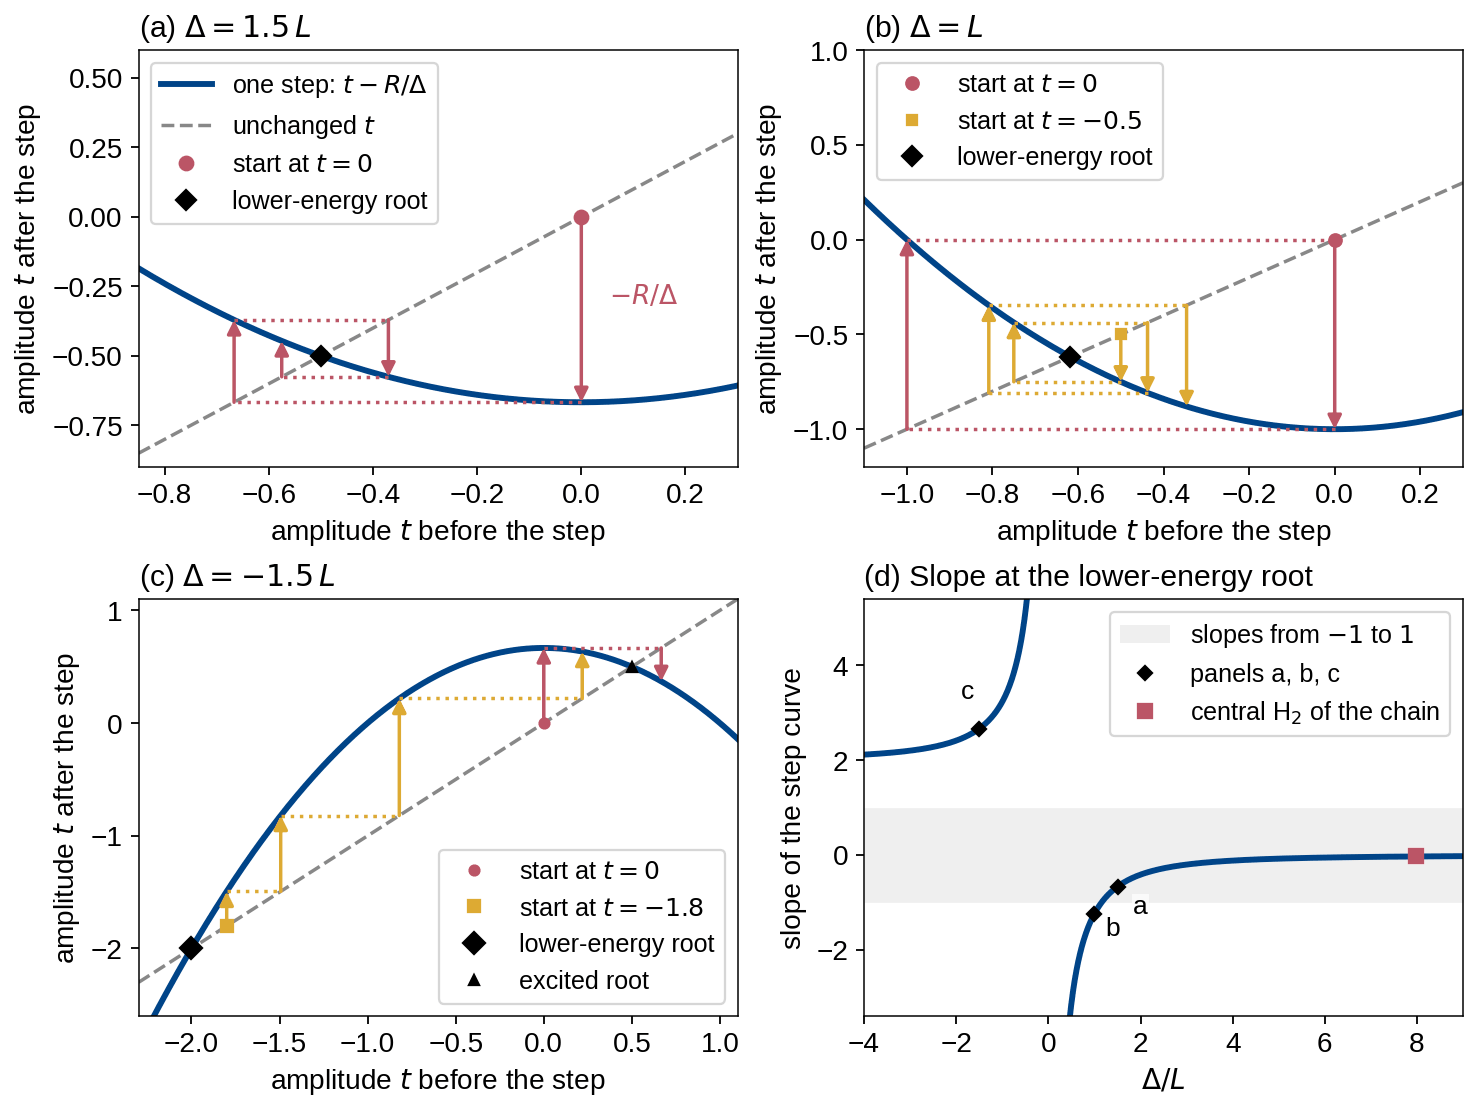

Pair coupled cluster theory describes correlation by moving electrons in pairs. For one pair and one empty orbital, a single amplitude $t$ must satisfy

$$R(t)=L+\Delta t-Lt^2=0,$$

where $\Delta$ is the energy cost of moving the pair and $L>0$ is the integral that transfers it. A simple solver repeats $t\leftarrow t-R/\Delta$. In panels (a) to (c), each vertical arrow is one such correction, and each dotted line carries the result back to the diagonal as the next input. A solution lies where the blue curve meets the diagonal.

Near a solution, each step multiplies the error by the slope of the blue curve there. In (a) the slope is negative and less steep than $-1$, so the iterates change sides and close in. In (b) it is steeper than $-1$. The yellow path starts close to the black diamond and still winds outward, towards the closed red rectangle. That rectangle is a stable two-step cycle: one of its corners sits at the flat bottom of the curve, where small errors are almost erased.

The remedy can be tried on the figure. Halve every correction in (b), which means dividing by $2\Delta$ instead of $\Delta$. The first red arrow then ends at $t=-0.5$, exactly where the yellow path begins. The yellow arrow there is 0.25 long; half of it leads to $-0.625$. Compare that with the position of the diamond: two shortened steps have nearly reached a solution that the full steps never find.

Now try the same in (c). Just to the right of the lower-energy root the arrows point up, away from it, and a shorter arrow still points away. Both paths head for the triangle, which solves the same equation but describes the excited state. Here the direction of the correction has to change, not only its length.

Both cases follow from one derivative. At the lower-energy root,

$$R'=\Delta-2Lt=\sqrt{\Delta^2+4L^2},$$

which is positive whatever the sign of $\Delta$. If the solver divides by a freely chosen $D$, the slope becomes $1-R'/D$, and the root attracts nearby iterates when $D>R'/2$. In (c), $R'=2.5L$, so $D$ must exceed $1.25L$; the solver used $-1.5L$. The denominator therefore sets the path and decides which root can be reached, but it leaves the roots themselves where they are.

Panel (d) shows when the plain choice $D=\Delta$ is good enough. Follow the right-hand branch to the point where it leaves the grey band: this is the smallest positive $\Delta/L$ that needs no damping. The red square uses $\Delta$ and $L$ calculated for the middle molecule of a row of three H$_2$, with all other amplitudes set to zero. Its height tells you how little of an error would survive a single step.